# Two-sided yield window from speed and leakage

**Student:** A logic block has a longest allowed delay $D_{\max}$ and a largest allowed leakage current $I_{\max}$. Why can't I find the yield for each limit and multiply the two?

**Lecturer:** Multiplication requires independent events, and here one random variable drives both. Let $G$ be the global process variation of a chip, shared by all its transistors, with a standard normal distribution. Its density is $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ and its distribution function is $\Phi(x)=P(G\le x)$. The sign convention is that positive $G$ means a lower threshold voltage. The first premise concerns delay:

$$D=D_0(1-aG),\qquad D_0>0,\quad a>0 .$$

A chip with larger $G$ is faster. It will also turn out to be leakier, so the two limits cut the distribution of $G$ from opposite sides.

**Student:** Before we get to leakage, does each transistor not have its own threshold as well?

**Lecturer:** It does in this model. Number the leaking transistors $i=1,\dots,N$ and write their threshold magnitudes as

$$V_i=V_0-\sigma_g G-\sigma_l Z_i .$$

Here $\sigma_g>0$ is the global spread and $\sigma_l>0$ the local spread. The $Z_i$ are standard normal, independent of one another and of $G$. The second premise is that leakage is subthreshold current,

$$I_i=I_{\rm ref}\exp\!\left(-\frac{V_i}{nV_T}\right),\qquad V_T=\frac{k_BT}{q},$$

where $q$ is the elementary charge, $n$ the slope factor, and $I_{\rm ref}$ a current common to all $N$ transistors at the chosen temperature and bias. The third premise is that the local variables $Z_i$ do not enter the delay $D$.

Insert $V_i$ into the exponent:

$$I_i=I_0\,e^{bG}e^{sZ_i},\qquad I_0=I_{\rm ref}e^{-V_0/(nV_T)},\quad b=\frac{\sigma_g}{nV_T},\quad s=\frac{\sigma_l}{nV_T}.$$

Both $b$ and $s$ are spreads of the natural logarithm of current, so they are pure numbers.

**Student:** Where does the elevated temperature come in?

**Lecturer:** Through $V_T$. At fixed threshold spreads and fixed $n$, both $b$ and $s$ are inversely proportional to $T$. The values of $D_0$, $a$, $I_{\rm ref}$ and $V_0$ must belong to the same temperature at which the two limits apply.

## From one transistor to the block

**Student:** The block leakage is a sum of $N$ random currents. Can I replace each by the current of a transistor with $Z_i=0$ and write $NI_0e^{bG}$?

**Lecturer:** No. A sum is governed by the mean, and the mean of $e^{sZ}$ is not its value at $Z=0$. Complete the square, $sz-z^2/2=s^2/2-(z-s)^2/2$, and integrate:

$$E[e^{sZ}]=\int_{-\infty}^{\infty}e^{sz}\varphi(z)\,dz
=e^{s^2/2}\int_{-\infty}^{\infty}\varphi(z-s)\,dz=e^{s^2/2}.$$

The last integral is 1 because it is a shifted normal density. The mean leakage of a chip with a given $G$ is therefore

$$\bar L(G)=NI_0e^{s^2/2}e^{bG}.$$

**Student:** That is still a mean. A particular chip has a particular set of $Z_i$. What lets you use the mean for that chip?

**Lecturer:** The relative fluctuation of the sum shrinks with $N$. Define the ratio of actual leakage $L$ to its mean at the same $G$:

$$R_N=\frac{L}{\bar L(G)}=\frac{1}{N}\sum_{i=1}^{N}e^{sZ_i-s^2/2}.$$

The factor $e^{bG}$ has cancelled, so $R_N$ is independent of $G$. Its mean is 1. For its variance, replace $s$ by $2s$ in the integral above, which gives $E[e^{2sZ}]=e^{2s^2}$. Each term of the sum then has second moment $e^{2s^2}e^{-s^2}=e^{s^2}$ and variance $e^{s^2}-1$. Independence of the $Z_i$ yields

$$v_N=\operatorname{Var}(R_N)=\frac{e^{s^2}-1}{N}.$$

By Chebyshev's inequality, $P(|R_N-1|\ge\varepsilon)\le v_N/\varepsilon^2$ for every $\varepsilon>0$. At fixed $s$ this bound tends to zero as $N$ grows, so $R_N$ tends to 1 in probability. The large-$N$ model sets $R_N=1$:

$$L=NI_0e^{s^2/2}e^{bG}.$$

## The window

**Student:** Then each limit should become a condition on $G$.

**Lecturer:** Start with speed. Dividing $D_0(1-aG)\le D_{\max}$ by the positive $D_0$ gives $1-aG\le D_{\max}/D_0$. Rearranging and dividing by the positive $a$ gives

$$G\ge g_1,\qquad g_1=\frac{1-D_{\max}/D_0}{a}.$$

For leakage, $I_{\max}>0$ and the logarithm is increasing. The condition $L\le I_{\max}$ is thus equivalent to $bG\le\ln[I_{\max}/(NI_0e^{s^2/2})]$. Dividing by the positive $b$ gives

$$G\le g_2,\qquad g_2=\frac{1}{b}\ln\frac{I_{\max}}{NI_0e^{s^2/2}}.$$

A chip passes both limits when $g_1\le G\le g_2$. If $g_1\le g_2$, the probability of this interval is $\Phi(g_2)-\Phi(g_1)$. If $g_1>g_2$, no value of $G$ satisfies both conditions and the yield is zero, while the difference of the two $\Phi$ values is negative. One formula covers both cases:

$$\boxed{Y=\max\{0,\;\Phi(g_2)-\Phi(g_1)\}}$$

**Student:** The linear delay becomes negative when $G>1/a$. Do you count such chips as fast?

**Lecturer:** The leakage limit removes them if $g_2<1/a$. Every passing chip then has $G\le g_2<1/a$, and hence $D>0$. This inequality is one to check when numbers are inserted.

## How much does finite $N$ matter?

**Student:** You set $R_N=1$, but a chip close to the leakage limit may fail because $R_N$ is slightly above 1. Can you bound the effect on yield?

**Lecturer:** Yes. Keep $R_N$ in the leakage condition. It becomes $R_N\bar L(G)\le I_{\max}$, or

$$G\le g_2-\frac{\ln R_N}{b}.$$

Define $h(x)=\max\{0,\Phi(x)-\Phi(g_1)\}$. Since $G$ and $R_N$ are independent, we may first find the pass probability at fixed $R_N$ and then average:

$$Y_N=E\!\left[h\!\left(g_2-\frac{\ln R_N}{b}\right)\right],\qquad Y=h(g_2).$$

The slope of $\Phi$ is $\varphi$, which is at most $1/\sqrt{2\pi}$. Taking the maximum with zero cannot enlarge the difference between two values. Hence

$$|h(x)-h(y)|\le\frac{|x-y|}{\sqrt{2\pi}}.$$

**Student:** The logarithm diverges when $R_N$ approaches zero. Does that spoil the average?

**Lecturer:** Split the average at $R_N=1/2$. For $1/2\le R_N\le1$,

$$|\ln R_N|=\int_{R_N}^{1}\frac{dx}{x}\le2(1-R_N),$$

because $1/x\le2$ on that interval. For $R_N\ge1$ we have $\ln R_N\le R_N-1$. Thus $|\ln R_N|\le2|R_N-1|$ whenever $R_N\ge1/2$. The Cauchy–Schwarz inequality gives $E|R_N-1|\le\sqrt{v_N}$, so this part contributes at most $2\sqrt{v_N}/(b\sqrt{2\pi})$.

For $R_N<1/2$, the two values of $h$ lie between 0 and 1 and differ by at most 1. Chebyshev's inequality with $\varepsilon=1/2$ limits the probability of this case to $4v_N$. Together,

$$|Y_N-Y|\le\frac{2\sqrt{v_N}}{b\sqrt{2\pi}}+4v_N .$$

If $N\to\infty$ with $I_{\max}/N$ and the other parameters fixed, then $g_2$ stays fixed and $v_N\to0$. The boxed formula is the limit of $Y_N$.

## Back to multiplying yields

**Student:** How wrong is my product, then? Could it at least serve as a cautious estimate?

**Lecturer:** It errs on the optimistic side. Let $p_D=1-\Phi(g_1)$ be the speed yield and $p_L=\Phi(g_2)$ the leakage yield. For $g_1\le g_2$, the joint yield is $Y=p_D+p_L-1$, and so

$$p_Dp_L-Y=(1-p_D)(1-p_L)>0 .$$

For $g_1>g_2$, the joint yield is zero while the product is positive. The product therefore exceeds the joint yield in both cases. The reason is visible in the window: for $g_1\le g_2$, a chip that fails speed has $G<g_1$ and passes leakage. The two groups of failures do not overlap, whereas the product credits them with an overlap.

**Student:** Can I recover yield by moving the threshold target?

**Lecturer:** Suppose the target $V_0$ is lowered by $m\sigma_g$, with all spreads unchanged, and suppose delay responds to this shift as it does to global variation. Then $G$ is replaced by $G+m$ in both laws. The limits on $G$ become $g_1-m$ and $g_2-m$. For $g_1<g_2$,

$$Y(m)=\Phi(g_2-m)-\Phi(g_1-m),\qquad
\frac{dY}{dm}=\varphi(g_1-m)-\varphi(g_2-m).$$

Because $\varphi$ falls with distance from zero, the sign of the derivative follows from

$$(g_2-m)^2-(g_1-m)^2=(g_2-g_1)(g_1+g_2-2m).$$

It is positive for $m<(g_1+g_2)/2$ and negative beyond. The maximum is at

$$m_*=\frac{g_1+g_2}{2},\qquad Y(m_*)=2\Phi\!\left(\frac{g_2-g_1}{2}\right)-1 .$$

Retargeting centres the window but leaves its width unchanged.

## A low-threshold block at elevated temperature

**Student:** Put numbers in. I want to see which correction matters.

**Lecturer:** Take a model block with $N=$ 10⁶ leaking transistors at 358 K. The limits are $D_{\max}=$ 520 ps and $I_{\max}=$ 2 mA. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| nominal delay $D_0$ | 500 ps |
| delay sensitivity $a$ | 0.05 |
| threshold target $V_0$ | 0.25 V |
| global spread $\sigma_g$ | 20 mV |
| local spread $\sigma_l$ | 30 mV |
| slope factor $n$ | 1.4 |
| reference current $I_{\rm ref}$ | 300 nA |

First, $nV_T=$ 43.2 mV. This gives $b=$ 0.463, $s=$ 0.695 and $I_0=$ 0.919 nA. The mean factor is $e^{s^2/2}=$ 1.27, so the block leakage at $G=0$ is 1.17 mA.

The window limits are

- speed: $g_1=$ −0.800;
- leakage: $g_2=$ 1.16.

Here $g_2<1/a$, so every passing chip has a positive delay. The joint yield is

$Y=\Phi(g_2)-\Phi(g_1)=$ 0.877 − 0.212 = **0.665**.

**Student:** And my two shortcuts?

**Lecturer:** Multiplying the separate yields gives 0.691. Keeping the joint window but dropping $e^{s^2/2}$ raises the leakage limit on $G$ by $s^2/(2b)$ and gives 0.742. Both are too high, and in this block the missing mean factor does more damage than the false independence.

The joint yield is compared with both shortcuts as the local spread $\sigma_l$ varies, at 358 K with limits of 520 ps and 2 mA and the other parameters as in the table. The product stays above the joint yield but falls with it, while the estimate without $e^{s^2/2}$ does not respond to $\sigma_l$ at all. Only at small $\sigma_l$ is the product the worse of the two.

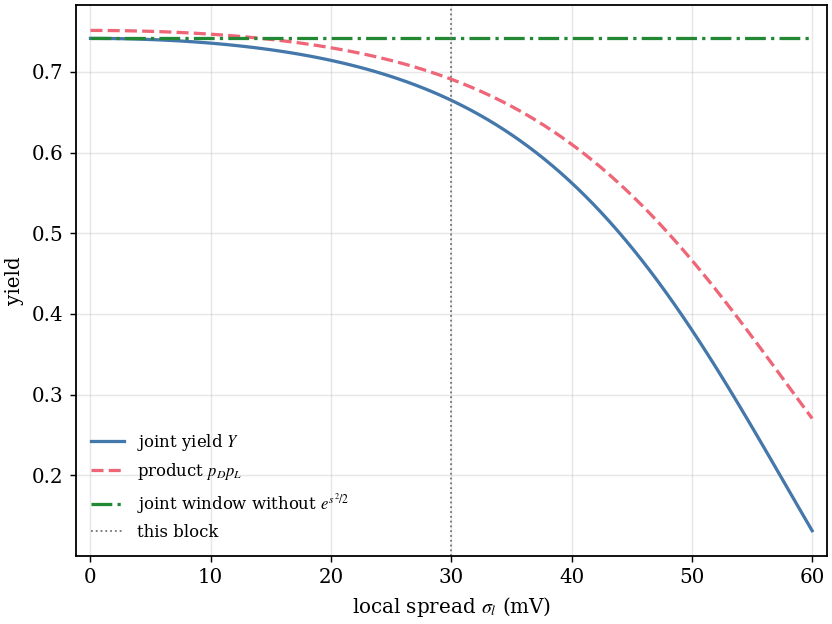

**Student:** What about the finite number of transistors, and the retargeting?

**Lecturer:** The finite-$N$ bound gives $|Y_N-Y|\le$ 0.0014, which is smaller than the error of either shortcut. The best retargeting is $m_*=$ 0.179, a threshold target lower by 3.59 mV. It raises the model yield from 0.665 to 0.673.